**Subject: 5 T or 12.6 T for the mobility run: take 5 T**

Hello Ilse,

For the sample you expect to have a mass of $0.2\,m_0$ and $\tau_0 = 40$ fs, set the magnet to 5 T if you want the mobility $\mu$ from the weak-field formula. The salmon triangles below are your case. The curves come from a classical transport model of the transverse magnetoresistance (MR) for one isotropic parabolic band, non-degenerate, with relaxation time $\tau = \tau_0 (E/k_BT)^s$.

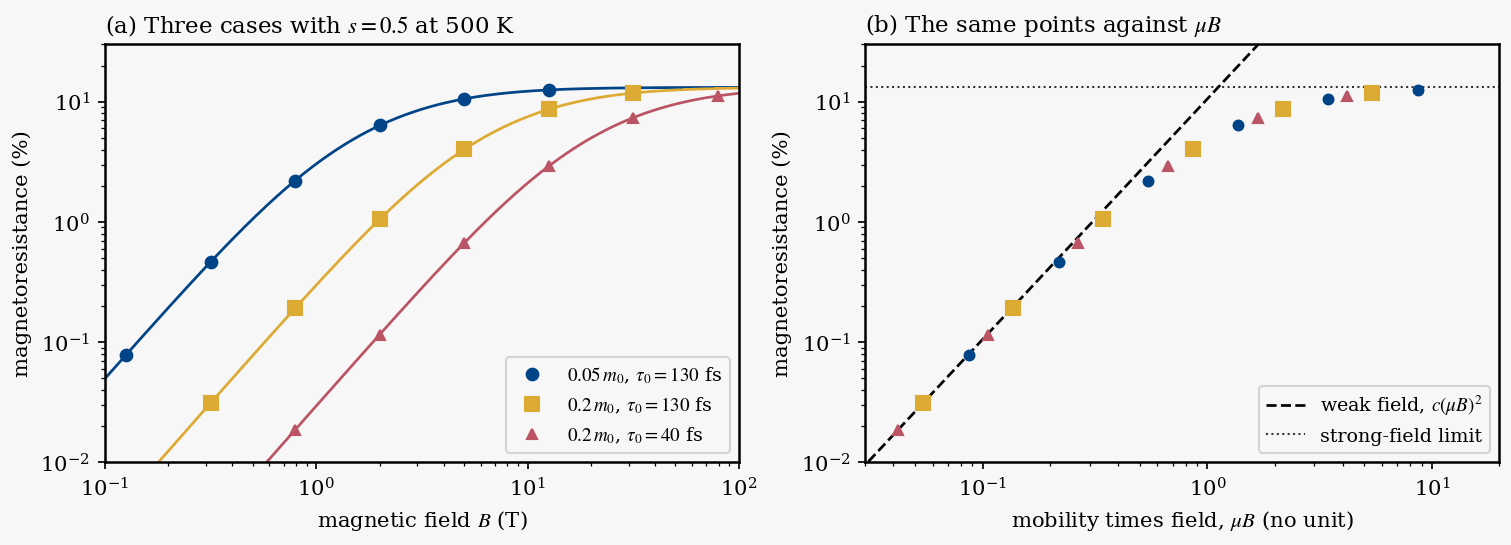

## From three curves to one

In (a), follow the 1% level. The yellow curve crosses it near 2 T, the salmon one a little above 6 T. That ratio is the ratio of their scattering times, 130/40. The blue crossing lies to the left of the yellow one by the mass ratio. Each change slides the curve sideways without altering its shape, so the field enters only through $\mu B$, with $\mu = e\langle\tau\rangle/m$.

Panel (b) uses that product as its axis, and the three sets merge. MR alone therefore gives you $\mu$, never $m$ and $\tau_0$ separately.

## Where the mobility can be read

The dashed line is $\mathrm{MR} = c(\mu B)^2$, with $c = 0.1055$ for $s = 0.5$ and MR as a fraction. Inverted, it gives

$$\mu = \frac{1}{B}\sqrt{\frac{\mathrm{MR}}{c}}$$

Try it on the fourth triangle from the left, at 12.6 T. Its MR is about 2.9%, which gives $\mu \approx 0.042$ m²/(V s). Its position in (b), $\mu B \approx 0.67$, gives 0.053. The formula is about a fifth too low, because the point has already dropped well below the dashed line.

Now do the same with the third triangle, at 5 T. The result should be only about 5% low. Its height in (a) is also the signal your bridge has to resolve, so please check that against your noise before you book the time.

Going to much higher fields doesn't help. All three sets approach the dotted line, whose height contains neither $m$ nor $\tau_0$: it is $\langle\tau\rangle\langle 1/\tau\rangle - 1$, and any common factor in $\tau$ cancels.

The plateau can't settle the sign of $s$ either. Replacing $s = 0.5$ by $-0.5$ swaps the two averages and leaves the dotted line where it is, but raises $c$ to 0.379. If your carriers scatter that way and you keep $c = 0.1055$, the mobility comes out too high by a factor of 1.9. That far outweighs the 5%, so fix $s$ independently before you quote a value.

Best,
Tomasz

Cost: the calculation behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
